\section{Limiting oxide thickness in paralinear steam oxidation}

Steam does two things to silicon nitride. It oxidises the nitride to silica at the inner face of the film, and it carries silica away from the outer face as a volatile hydroxide. Growth slows as the film thickens, while the loss keeps its rate. The film therefore approaches the thickness at which the two rates are equal.

Let $x$ be the oxide thickness at time $t$. The rate law and starting condition are
\begin{equation}
\frac{dx}{dt}=\frac{k_p}{2x}-k_l ,\qquad x(0)=0 ,
\label{eq:rate}
\end{equation}
with constants $k_p>0$ and $k_l>0$. The result to be derived has three parts. The limiting thickness is
\begin{equation}
x_L=\frac{k_p}{2k_l},
\label{eq:xl}
\end{equation}
the time needed to reach a thickness $x<x_L$ is
\begin{equation}
t=\frac{x_L}{k_l}\left[-\frac{x}{x_L}-\ln\left(1-\frac{x}{x_L}\right)\right],
\label{eq:time}
\end{equation}
and the thickness $y$ of nitride consumed approaches a straight line in time,
\begin{equation}
y\to\beta\,(x_L+k_l t)\qquad (t\to\infty),
\label{eq:line}
\end{equation}
where $\beta$ is the thickness of nitride consumed per thickness of oxide formed.

\section{Premises and conventions}

\textbf{Reactions.} The model uses
\begin{equation}
\mathrm{Si_3N_4+6\,H_2O\to 3\,SiO_2+2\,N_2+6\,H_2}
\label{eq:ox}
\end{equation}
at the inner face and
\begin{equation}
\mathrm{SiO_2+2\,H_2O\to Si(OH)_4}
\label{eq:vol}
\end{equation}
at the outer face. The layers are flat, dense and of constant density. Nitrogen and hydrogen leave without hindering the steam, and all silicon released from the nitride enters the oxide.

\textbf{Growth.} Water crosses the film by steady diffusion, with diffusivity $D$. Its concentration is $C^*$ at the outer face and zero at the inner one, so its molar flux is $DC^*/x$. Reaction (\ref{eq:ox}) uses two water molecules for each $\mathrm{SiO_2}$ formed. With $V$ the molar volume of the oxide, the growth rate is
\begin{equation}
\frac{V}{2}\,\frac{DC^*}{x}=\frac{k_p}{2x},\qquad k_p=VDC^* .
\label{eq:kp}
\end{equation}
Without volatilisation this integrates to $x^2=k_pt$, which fixes the convention for $k_p$. If a parabolic constant $k'$ is defined by $x^2=2k't$ instead, then $k'=k_p/2$ and the limiting thickness reads $k'/k_l$.

\textbf{Loss.} The constant $k_l$ is the thickness of oxide removed per unit time. It does not depend on $x$, because the outer face meets the same gas whatever lies beneath it. If the loss is given as a mass per area and time, division by the oxide density turns it into $k_l$.

\textbf{Substrate.} One mole of nitride gives three moles of oxide. With molar masses $M_N$ for $\mathrm{Si_3N_4}$ and $M_O$ for $\mathrm{SiO_2}$, and densities $\rho_N$ and $\rho_O$,
\begin{equation}
\beta=\frac{M_N/\rho_N}{3M_O/\rho_O}.
\label{eq:beta}
\end{equation}
The length $y$ is measured from the original nitride surface to the present interface between nitride and oxide.

\section{Route 1: separate the variables}

This route treats thickness as the clock and asks how much time each slice of thickness costs.

\textbf{Step 1: find the balance point.} The right side of Eq.~(\ref{eq:rate}) vanishes when $k_p/(2x)=k_l$, that is, at $x=x_L=k_p/(2k_l)$. Replacing $k_p$ by $2k_lx_L$ gives
\begin{equation}
\frac{dx}{dt}=k_l\,\frac{x_L-x}{x}.
\label{eq:factored}
\end{equation}
For $0<x<x_L$ this is positive, so the film thickens steadily and each thickness in that range belongs to one time.

\textbf{Step 2: invert the rate.} The time per unit thickness is
\begin{equation}
\frac{dt}{dx}=\frac{1}{k_l}\,\frac{x}{x_L-x}.
\label{eq:inverse}
\end{equation}
The growth rate diverges at $x=0$, but its reciprocal is zero there. The integral can therefore start at $x=0$ without a special treatment of the first instant.

\textbf{Step 3: integrate.} Split the fraction as
\begin{equation}
\frac{x}{x_L-x}=-1+\frac{x_L}{x_L-x}.
\end{equation}
The first term integrates to $-x$. The second integrates to $-x_L\ln(x_L-x)$, taken between $0$ and $x$, which is $-x_L\ln(1-x/x_L)$. Hence
\begin{equation}
k_l t=-x-x_L\ln\left(1-\frac{x}{x_L}\right).
\end{equation}
Division by $k_l$ gives Eq.~(\ref{eq:time}).

\textbf{Step 4: show that $x_L$ is the limit.} As $x$ rises towards $x_L$, the logarithm tends to minus infinity and $t$ grows without bound. No finite time brings the film to $x_L$, yet every thickness below $x_L$ is passed at some finite time. Therefore $x\to x_L$ as $t\to\infty$.

\textbf{Step 5: add the substrate.} Oxide forms at the rate $k_p/(2x)$, which by Eq.~(\ref{eq:rate}) equals $dx/dt+k_l$. The nitride recedes at $\beta$ times this rate:
\begin{equation}
\frac{dy}{dt}=\beta\left(\frac{dx}{dt}+k_l\right).
\end{equation}
Integration from $x=y=0$ gives
\begin{equation}
y=\beta\,(x+k_lt).
\label{eq:y}
\end{equation}
Since $x\to x_L$, the difference between $y$ and $\beta(x_L+k_lt)$ tends to zero. This is Eq.~(\ref{eq:line}), and Route 1 is complete.

\section{Route 2: count the oxide formed}

This route uses a different clock: the total oxide that has been formed, whether it is still on the nitride or has left as hydroxide. It starts from the silicon balance and the cost in time of a small amount of new oxide. The differential equation that follows is linear.

\textbf{Step 1: write the balance.} Let $s$ be the thickness that all oxide formed up to time $t$ would have if none had been lost. The amount lost is $k_lt$, so
\begin{equation}
s=x+k_lt .
\label{eq:balance}
\end{equation}
The nitride consumed is $y=\beta s$ by the definition of $\beta$.

\textbf{Step 2: follow one increment.} Through a film of thickness $x$, oxide forms at the rate $k_p/(2x)$. Forming an increment $ds$ therefore takes the time
\begin{equation}
dt=\frac{2x}{k_p}\,ds .
\label{eq:cost}
\end{equation}
During this time the outer face loses $k_l\,dt=(2k_l/k_p)\,x\,ds$. The film keeps the remainder:
\begin{equation}
\frac{dx}{ds}=1-\frac{x}{x_L},\qquad x_L=\frac{k_p}{2k_l}.
\label{eq:linear}
\end{equation}
The ratio $x/x_L$ is thus the fraction of the newly formed oxide that is offset by loss. A thin film keeps nearly all of its new oxide, and a film at $x_L$ keeps none.

\textbf{Step 3: solve the linear equation.} Multiply by $e^{s/x_L}$. The terms containing $x$ combine into a derivative:
\begin{equation}
\frac{d}{ds}\left(x\,e^{s/x_L}\right)=e^{s/x_L}.
\end{equation}
With $x=0$ at $s=0$, integration gives $x\,e^{s/x_L}=x_L(e^{s/x_L}-1)$, so
\begin{equation}
x=x_L\left(1-e^{-s/x_L}\right).
\label{eq:exp}
\end{equation}
The film relaxes exponentially when it is plotted against oxide formed.

\textbf{Step 4: obtain the substrate law.} The balance (\ref{eq:balance}) and the solution (\ref{eq:exp}) give
\begin{equation}
x_L+k_lt-s=x_L-x=x_L\,e^{-s/x_L}.
\end{equation}
Because $x\ge 0$, the balance also says $s\ge k_lt$. It follows that
\begin{equation}
0<x_L+k_lt-s\le x_L\,e^{-k_lt/x_L}.
\label{eq:bound}
\end{equation}
The right side tends to zero, so $x\to x_L$ and $s\to x_L+k_lt$. Multiplication by $\beta$ gives Eq.~(\ref{eq:line}). The inequality adds a bound on the distance from the straight line at any time.

\textbf{Step 5: return to clock time.} Equation (\ref{eq:exp}) gives $s=-x_L\ln(1-x/x_L)$. Insert this in $t=(s-x)/k_l$:
\begin{equation}
t=\frac{1}{k_l}\left[-x_L\ln\left(1-\frac{x}{x_L}\right)-x\right].
\end{equation}
This is Eq.~(\ref{eq:time}) again, and Route 2 is complete.

\section{What each route assumes}

\textbf{Shared premises.} Both routes take flat, dense layers, steady diffusion through the film, a loss rate independent of thickness, and constant $k_p$ and $k_l$. Both start from bare nitride.

\textbf{Route 1} assumes that the net rate depends on $x$ alone and keeps one sign between the start and the thickness of interest. Thickness can then serve as the clock. The parabolic form enters when the integral is evaluated. For another growth rate $f(x)$ with $f(x)>k_l$ on the interval, the same method gives $t=\int_0^x dx'/[f(x')-k_l]$, provided the integral exists. The silicon balance is needed in Step 5 for the substrate, and not for the thickness law.

\textbf{Route 2} assumes the silicon balance from its first line. It also uses the parabolic form early: the cost in Eq.~(\ref{eq:cost}) is proportional to $x$, which makes Eq.~(\ref{eq:linear}) linear. Its clock $s$ advances whether the film thickens or thins, since the growth rate is positive for every $x>0$. Steps 2 and 3 use the ratio $k_p/k_l$ alone. If both constants vary in time by a common factor, Eq.~(\ref{eq:exp}) is unchanged, and $k_lt$ in the balance becomes $\int_0^t k_l\,dt'$.

The difference shows when the nitride carries an oxide of thickness $x_0$ at the start. Equation (\ref{eq:linear}) then gives
\begin{equation}
x=x_L+(x_0-x_L)\,e^{-s/x_L},\qquad k_lt=s+x_0-x ,
\label{eq:pre}
\end{equation}
where $s$ counts oxide formed after the start. A thinner film grows towards $x_L$, and a thicker one shrinks towards it. The limit does not depend on the starting thickness.

\section{Short and long times}

Write $\xi=x/x_L$ and $\tau=k_lt/x_L$. Equation (\ref{eq:time}) becomes
\begin{equation}
\tau=-\xi-\ln(1-\xi)=\frac{\xi^2}{2}+\frac{\xi^3}{3}+\cdots
\label{eq:scaled}
\end{equation}
The leading term gives $x^2=2x_Lk_lt=k_pt$, so the film starts on the parabolic law. The next term is positive: reaching a given thickness takes longer than it would without loss.

To find the thickness at a chosen time, exponentiate Eq.~(\ref{eq:scaled}) and rearrange it as $(\xi-1)e^{\xi-1}=-e^{-1-\tau}$. The Lambert function $W$ solves $We^W=z$. Since $\xi-1$ lies between $-1$ and $0$, its principal branch applies:
\begin{equation}
\frac{x}{x_L}=1+W_0\left(-e^{-1-\tau}\right).
\label{eq:lambert}
\end{equation}
For small arguments $W_0(z)\approx z$, so at long times the remaining gap $1-\xi$ approaches $e^{-1-\tau}$.

The recession rate follows from $dy/dt=\beta k_p/(2x)$:
\begin{equation}
\frac{dy}{dt}=\beta k_l\,\frac{x_L}{x}.
\label{eq:slope}
\end{equation}
It falls towards $\beta k_l$ as the film approaches its limit. Volatilisation then sets the pace, and each layer of oxide removed outside is replaced from the nitride inside.

\section{A model film at 1500 K}

Consider a model of $\mathrm{SiO_2}$ on $\mathrm{Si_3N_4}$ in steam at 1500 K. The assumed rate constants at this temperature are $k_p=$ 100 nm$^2$/s and $k_l=$ 0.01 nm/s. The assumed densities are 3.2 g/cm$^3$ for the nitride and 2.2 g/cm$^3$ for the oxide. All numbers below belong to this model.

The limiting thickness is 5000 nm, the time scale $x_L/k_l$ is 5.00 × 10⁵ s, and Eq.~(\ref{eq:beta}) gives $\beta=$ 0.535. The next table follows the film towards its limit. The last column is the recession rate divided by its final value, from Eq.~(\ref{eq:slope}).

\begin{center}
\begin{tabular}{ccccc}
$x/x_L$ & $x$ (nm) & $t$ (s) & $y$ (nm) & rate ratio \\
\hline
1/4 & 1250 & 1.88 × 10⁴ & 770 & 4 \\
1/2 & 2500 & 9.66 × 10⁴ & 1850 & 2 \\
3/4 & 3750 & 3.18 × 10⁵ & 3710 & 4/3 \\
9/10 & 4500 & 7.01 × 10⁵ & 6160 & 10/9
\end{tabular}
\end{center}

Now take an exposure of 2.0 × 10⁶ s. Equation (\ref{eq:lambert}) gives an oxide of 4966 nm, and Eq.~(\ref{eq:y}) gives a nitride loss of 1.336 × 10⁴ nm. The straight line (\ref{eq:line}) gives 1.338 × 10⁴ nm. A calculation that leaves out volatilisation gives $\beta\sqrt{k_pt}=$ 7567 nm, which is less than the loss in the full model. The oxide thickness alone also hides the damage: most of the oxide formed during this exposure has left the surface.

The nitride loss $y$ keeps climbing along its straight line after the oxide thickness $x$ has levelled off near $x_L$. Both are plotted against exposure time for the model film, with $k_p=$ 100 nm$^2$/s and $k_l=$ 0.01 nm/s held fixed, together with the line (\ref{eq:line}) and the nitride loss calculated without volatilisation. That last curve starts out close to $y$ and then falls increasingly short of it.

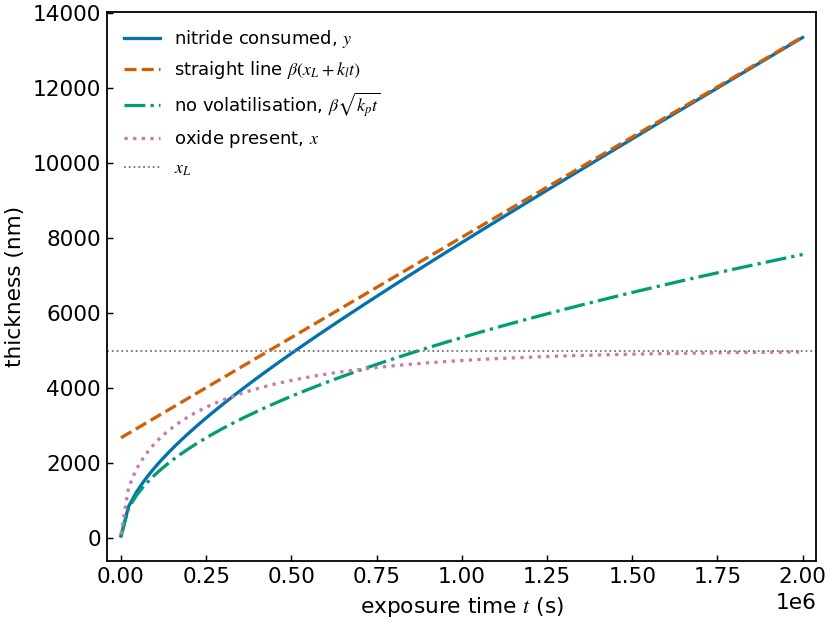

\section{Reading the constants from recession data}

Fit a straight line to the late part of $y(t)$. By Eq.~(\ref{eq:line}) its slope is $m=\beta k_l$ and its intercept at $t=0$ is $b=\beta x_L$. Therefore
\begin{equation}
k_l=\frac{m}{\beta},\qquad x_L=\frac{b}{\beta},\qquad k_p=2k_lx_L=\frac{2mb}{\beta^2}.
\end{equation}
The intercept is not a loss at time zero, since $y(0)=0$. It records the extra nitride consumed while the film was being built up.

\section{Exercises with solutions}

\textbf{1. When is the specimen heaviest?} The mass change per area is the oxide present minus the nitride consumed, $\Delta m=\rho_Ox-\rho_Ny$. Let $\mu=M_N/(3M_O)$, so that $\rho_N\beta=\rho_O\mu$. Equations (\ref{eq:y}) and (\ref{eq:scaled}) give
\begin{equation}
\frac{\Delta m}{\rho_Ox_L}=\xi-\mu(\xi+\tau)=\xi+\mu\ln(1-\xi).
\end{equation}
The derivative with respect to $\xi$ vanishes at $\xi=1-\mu$. The second derivative is $-\mu/(1-\xi)^2<0$, so this is a maximum. The atomic masses give $1-\mu=$ 0.222, and the densities do not enter. The model film reaches its greatest mass after 1.45 × 10⁴ s and loses mass from then on. A mass gain therefore does not show that volatilisation is absent.

\textbf{2. How does the limit depend on steam pressure?} Let the dissolved water obey Henry's law, $C^*=Hp$, where $p$ is the steam pressure. Let reaction (\ref{eq:vol}) be at equilibrium at the surface, with pure silica and ideal gases, so that the hydroxide pressure is $Kp^2/p^\circ$. Here $K$ is the dimensionless equilibrium constant and $p^\circ$ the standard pressure. With a fixed mass-transfer coefficient $g$ and no hydroxide in the incoming gas,
\begin{equation}
k_l=\frac{VgKp^2}{p^\circ RT},\qquad x_L=\frac{DHp^\circ RT}{2gKp}.
\end{equation}
The second expression uses $k_p=VDHp$ from Eq.~(\ref{eq:kp}). At fixed temperature, doubling the steam pressure halves the limiting thickness and makes the final recession rate four times as large. The time scale $x_L/k_l$ falls to one eighth. A thinner film in the wetter gas is thus a sign of faster attack.

\textbf{3. How does a thick starting oxide shrink?} Let $x_0=2x_L$, and find the time to reach $3x_L/2$. In Eq.~(\ref{eq:pre}) the excess over $x_L$ must halve, so $s=x_L\ln 2$. The balance then gives
\begin{equation}
t=\frac{x_L}{k_l}\left(\ln 2+\frac12\right).
\end{equation}
For the model film this is 5.97 × 10⁵ s. The term $\ln 2$ comes from new oxide that forms while the film is thinning: the nitride is still being consumed, at a rate that rises towards $\beta k_l$ as the film becomes thinner.